# Inferring the Goldschmidt tolerance factor of a PbZrO₃ model from diffraction data

The tolerance factor measures how well the two cations of a perovskite ABO₃ fit their oxygen cages. We infer it, with its error, for a hard-sphere model of PbZrO₃, the zirconium end member of Pb(Zr,Ti)O₃ (PZT). Here A is Pb and B is Zr, and all results belong to the model.

## Contact in the cubic cell

Treat the ions as hard spheres of radii $r_A$, $r_B$ and $r_O$, with contact distances

$$d_A=r_A+r_O,\qquad d_B=r_B+r_O .$$

Assume that these two contacts limit the structure and that no other pair touches. In a cube of edge $a$, put B at the corners, O at the edge midpoints and A at the centre. Each B lies in an octahedron of six oxygens at distance $a/2$, and each A has twelve oxygens at $a/\sqrt2$.

Contact of both pairs requires $a=2d_B$ and $a=\sqrt2\,d_A$ together. The condition is therefore $t=1$, where the Goldschmidt tolerance factor is

$$t=\frac{d_A}{\sqrt2\,d_B}=\frac{r_A+r_O}{\sqrt2\,(r_B+r_O)} .$$

Otherwise the smallest cube without overlap takes the larger of the two edges.

- **For $t>1$**, the edge is $\sqrt2\,d_A$ and B is loose. It can slide along a cube axis by $a/2-d_B=d_B(t-1)$. This polar off-centring gives the cell a dipole.
- **For $t<1$**, the edge is $2d_B$ and A is loose, with a gap $a/\sqrt2-d_A=\sqrt2\,d_B(1-t)$ to each oxygen. Tilting the octahedra can close this gap, as shown next.

The model assigns no energies, so it favours a distortion in the sense of leaving room for it.

## The tilt as a measure of t

For $t<1$, assume rigid, corner-sharing octahedra and cations that stay at the centres of their cages. Rotate each octahedron about the $z$ axis by an angle $\varphi$, with opposite senses for neighbours along all three axes. Take $0\le\varphi<\pi/4$, with angles in radians in all formulas, and write $C=\cos\varphi$ and $S=\sin\varphi$.

With B at the origin, the oxygen at $(d_B,0,0)$ moves to $(d_BC,\,d_BS,\,0)$. It remains midway between two B ions in $x$ and is displaced sideways by $d_BS$. Let $a$ and $c$ be the B–B spacings across and along the tilt axis, and let $u$ be the sideways displacement divided by $a$. Then

$$a=2d_BC,\qquad c=2d_B,\qquad u=\tfrac12\tan\varphi . \tag{1}$$

The A ion sits at $(d_BC,\,d_BC,\,d_B)$. Its twelve oxygen distances split into three sets of four, with squares

$$d_B^2\left[1+(C\mp S)^2\right]=d_B^2\,(2\mp\sin2\varphi)\qquad\text{and}\qquad 2d_B^2C^2 .$$

The set with the minus sign is the shortest, because $\sin2\varphi\ge2S^2$ in our range.

The volume per formula unit, $a^2c=8d_B^3C^2$, falls as the tilt grows. Assume that the structure takes the smallest volume along this path. The tilt then stops when the shortest distance equals $d_A$, so that $d_A^2=d_B^2(2-\sin2\varphi)$, or

$$t=\sqrt{1-\tfrac12\sin2\varphi},\qquad t'\equiv\frac{dt}{d\varphi}=-\frac{\cos2\varphi}{2t} . \tag{2}$$

Each $t$ with $1/\sqrt2<t\le1$ thus corresponds to one tilt angle.

## The data

The following diffraction results are made for the exercise. Their errors are taken as independent and Gaussian.

| Quantity | Reading | Standard error |
|---|---|---|
| Spacing across the axis, $a_m$ | 4.150 Å | $\sigma$ = 0.002 Å |
| Spacing along the axis, $c_m$ | 4.162 Å | $\sigma$ = 0.002 Å |
| Oxygen displacement, $u_m$ | 0.036 | $\sigma_u$ = 0.002 |

The unknowns are $d_A$ and $d_B$, or equivalently $d_B$ and $t$.

## Inverting the data

Equation (1) offers two routes to the angle. The lattice route, $\varphi_L=\arccos(a_m/c_m)$, gives 4.35°. The oxygen route, $\varphi_O=\arctan 2u_m$, gives 4.12°. To combine them, minimise

$$\chi^2=\frac{(a_m-2d_BC)^2+(c_m-2d_B)^2}{\sigma^2}+\frac{(u_m-\tfrac12\tan\varphi)^2}{\sigma_u^2} .$$

Setting the derivative with respect to $d_B$ to zero gives

$$d_B=\frac{a_mC+c_m}{2(1+C^2)} , \tag{3}$$

and substituting this back leaves a function of the angle alone:

$$\chi^2(\varphi)=\frac{(a_m-c_mC)^2}{\sigma^2(1+C^2)}+\frac{(u_m-\tfrac12\tan\varphi)^2}{\sigma_u^2} . \tag{4}$$

Its minimum, found numerically, lies at 4.15°. Equation (2) then gives $t$, equation (3) gives $d_B$, and $d_A=\sqrt2\,t\,d_B$.

## How the errors carry through

Work to first order in the data errors $\delta a$, $\delta c$ and $\delta u$, and evaluate all coefficients at the fitted parameters.

**The angle.** Differentiating the two routes gives

$$\delta\varphi_L=-\frac{\delta a-C\,\delta c}{2d_BS},\qquad \delta\varphi_O=2C^2\,\delta u ,$$

with standard errors

$$\sigma_L=\frac{\sigma\sqrt{1+C^2}}{2d_BS},\qquad \sigma_O=2C^2\sigma_u .$$

These are 0.54° and 0.23°. The oxygen route is the more precise, although $u_m$ has a relative error of 5.6% and $a_m$ one of 0.048%. The reason is that $a/c$ departs from 1 quadratically in a small tilt, whereas $u$ grows linearly. Hence $\sigma_L$ grows as $1/\varphi$ when $t$ approaches 1.

To this order, equation (4) reads $(\varphi-\varphi_L)^2/\sigma_L^2+(\varphi-\varphi_O)^2/\sigma_O^2$. Its minimum is a weighted mean, so

$$\delta\varphi=w\,\delta\varphi_L+(1-w)\,\delta\varphi_O,\qquad w=\frac{\sigma_\varphi^2}{\sigma_L^2},\qquad \frac1{\sigma_\varphi^2}=\frac1{\sigma_L^2}+\frac1{\sigma_O^2} .$$

The lattice route carries the weight $w$ = 0.15.

The errors of the two routes cross at a tilt of about 10°, as the plot of $\sigma_L$, $\sigma_O$ and $\sigma_\varphi$ against $\varphi$ shows for fixed $d_B$ = 2.0807 Å, $\sigma$ = 0.002 Å and $\sigma_u$ = 0.002. Towards smaller tilts $\sigma_L$ rises steeply while $\sigma_O$ stays nearly constant. At the fitted 4.15°, the combined error of 0.21° therefore lies only slightly below that of the oxygen route alone.

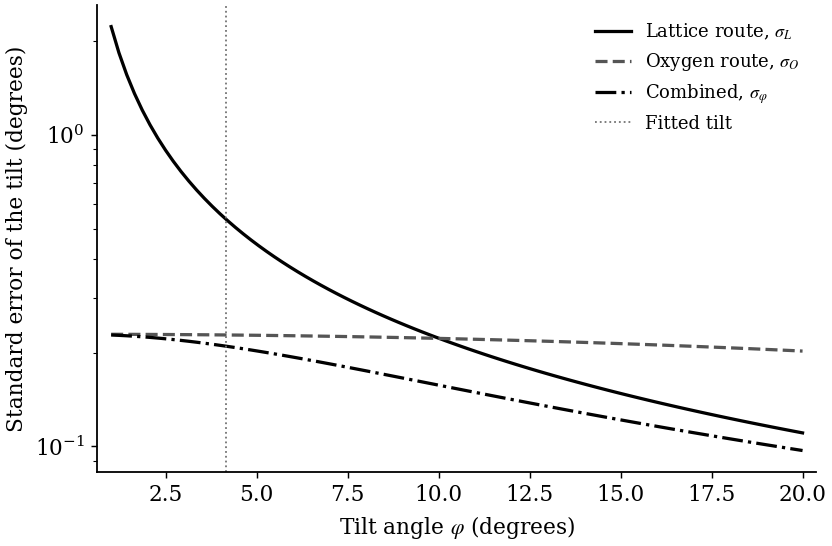

**The tolerance factor.** By equation (2),

$$\sigma_t=\frac{\cos2\varphi}{2t}\,\sigma_\varphi .$$

**The contact distances.** Differentiating equation (3) gives $\delta d_B=\eta+k\,\delta\varphi$, where

$$\eta=\frac{C\,\delta a+\delta c}{2(1+C^2)},\qquad k=\frac{d_BSC}{1+C^2} .$$

The term $\eta$ has variance $\sigma_\eta^2=\sigma^2/[4(1+C^2)]$. It is uncorrelated with $\delta\varphi$, because it contains no $\delta u$ and the covariance of $C\,\delta a+\delta c$ with $\delta a-C\,\delta c$ is $C\sigma^2-C\sigma^2=0$. Using also $\delta d_A=\sqrt2\,(t\,\delta d_B+d_Bt'\,\delta\varphi)$, we obtain the variances of $d_B$ and $d_A$:

$$\sigma_B^2=\sigma_\eta^2+k^2\sigma_\varphi^2,\qquad \sigma_A^2=2t^2\sigma_\eta^2+2\,(tk+d_Bt')^2\sigma_\varphi^2 .$$

**A calibration error.** A scale error common to $a_m$ and $c_m$ cancels from $\varphi_L$. If instead $c_m$ alone is too large by a fraction $\varepsilon$, then $\delta c=2d_B\varepsilon$ and $\delta\varphi_L=\varepsilon\cot\varphi$. The fitted tolerance factor shifts by

$$\delta t=-w\,\varepsilon\cot\varphi\,\frac{\cos2\varphi}{2t} .$$

For $\varepsilon$ = 0.001, this lowers $t$ by 0.0011. With the lattice route alone ($w=1$), the drop would be 0.0071.

## The inferred model

| Parameter | Value | Standard error |
|---|---|---|
| Tilt $\varphi$ | 4.15° | 0.21° |
| Zr–O contact $d_B$ | 2.0807 Å | 0.0008 Å |
| Pb–O contact $d_A$ | 2.834 Å | 0.005 Å |
| Tolerance factor $t$ | 0.9632 | 0.0019 |

In the untilted cube, the model's Pb ion would have a gap of 0.11 Å to each oxygen. To reach $t=1$ at fixed $d_A$, substitution on the B site would have to shorten the mean B–O contact by $d_B(1-t)$ = 0.077 Å. Further shortening would leave the B ion loose.

Three readings and two parameters leave one degree of freedom, for which the expected minimum of $\chi^2$ is 1 in the linearised fit. The value found, 0.17, is below this, so the data are consistent with rigid octahedra. This check does not test the Pb–O contact premise, because equation (1) does not contain $d_A$. The values of $d_A$ and $t$ rest on that premise through equation (2).

The data do not fix the three radii separately. Adding a length to $r_O$ and subtracting it from both $r_A$ and $r_B$ leaves $d_A$, $d_B$ and every reading unchanged. An assumed $r_O$ = 1.40 Å gives $r_A$ = 1.43 Å and $r_B$ = 0.68 Å. Another choice changes these two radii but leaves the inferred tolerance factor the same.